A spectrometer can record a magnetic resonance line in two ways: hold the field and sweep the frequency, or hold the frequency and sweep the field. The curves below compare the two for a model radical, one electron spin coupled equally to three fluorine nuclei ($g=2$, coupling $a=15$ mT). They come from the exact energy levels, with the nuclei's own small Zeeman energy left out. The line chosen has total nuclear spin $K=3/2$ and, at high field, nuclear projection $M=1/2$.

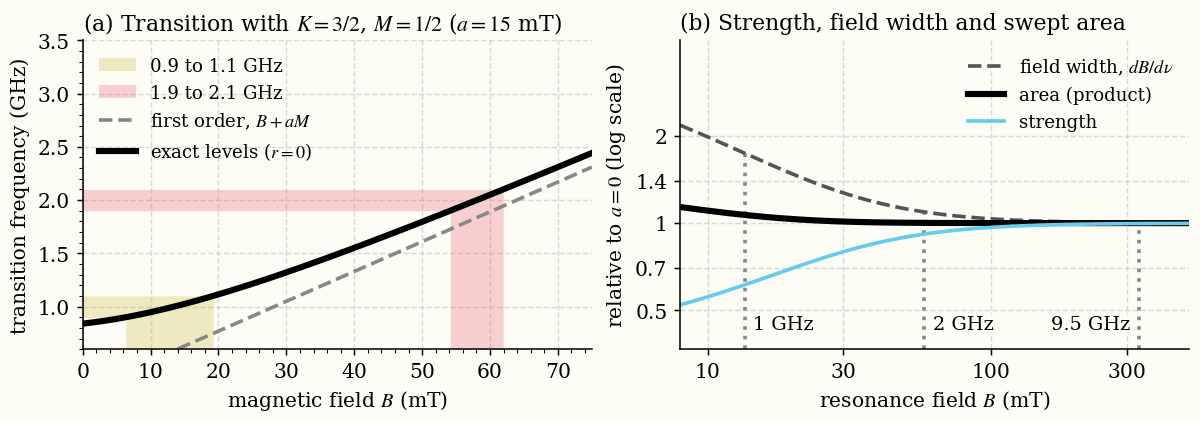

**1. In panel (a), the yellow and pink bands cover equal frequency intervals. Why do they cover unequal stretches of field?**

Follow each band to the black curve and down to the field axis. The yellow stretch runs from about 6.5 to 19 mT, so it takes nearly 13 mT to cross 0.2 GHz. An uncoupled electron, at 0.028 GHz per mT, would need $0.2/0.028\approx7.1$ mT. Read the edges of the pink stretch and you will find it much closer to that value. The black curve is flatter at low field, so the same frequency interval is spread over more field.

**2. What does that flatness say about the electron spin?**

The slope of an energy level against field, in units of $g\mu_B$, is its average spin projection $\langle S_z\rangle$. The slope of a transition is therefore the *change* in $\langle S_z\rangle$ between its two levels. For a free electron this is 1. Across the yellow band it is about $7.1/13\approx0.55$.

The missing 0.45 is due to mixing. The coupling lets electron and nuclei flip in opposite directions, so the upper level contains some spin-down character, with probability $s_+$, and the lower level some spin-up character, with probability $s_-$. The change in $\langle S_z\rangle$ is then $1-s_+-s_-$, and line positions alone have given us $s_++s_-\approx0.45$.

**3. Mixing also weakens the transition. At 1 GHz, which kind of sweep shows this more clearly?**

Go to the 1 GHz dotted line in panel (b). With the same microwave amplitude and population difference, a frequency sweep gives an area proportional to the strength, the blue curve, which is well below 1 here. A field sweep multiplies that strength by the stretching found in question 1, the dashed curve. On a logarithmic axis, multiplying means adding vertical distances from 1. The blue curve's drop and the dashed curve's rise are almost mirror images, so the black curve stays near 1. The frequency sweep reveals the loss; the field sweep nearly hides it.

**4. Can you predict the black curve's height at 1 GHz from the line positions in panel (a) alone?**

You can confine it to a narrow range. The strength is the product of the two surviving probabilities:

$$(1-s_+)(1-s_-)=(1-s_+-s_-)+s_+s_- .$$

The first bracket on the right is the slope from question 2. Dividing by it gives the field-swept area:

$$\text{area}=1+\frac{s_+s_-}{1-s_+-s_-}.$$

The last term cannot be negative, so the area is at least 1. For a fixed sum, the product $s_+s_-$ is largest when the two are equal, here $0.225^2\approx0.051$. The area is therefore at most $1+0.051/0.55\approx1.09$. Check the black curve where it crosses the 1 GHz line: a measurement of positions has bounded a measurement of intensity.

**5. Why does the black curve settle at 1 so much sooner than the blue one?**

At high field, each admixture shrinks as $(a/B)^2$. The blue curve loses their *sum*, but the black curve gains only their *product*, which shrinks as $(a/B)^4$. Doubling the field cuts the first deviation by 4 and the second by 16. Look at the 2 GHz line: blue is still visibly low, while black already lies on 1.

At low field, one addition matters. A second transition, allowed only through the admixtures, has strength $s_+s_-$ and falls at the same field in this model. The black curve leaves it out; a detector that collected both would record twice the excess over 1.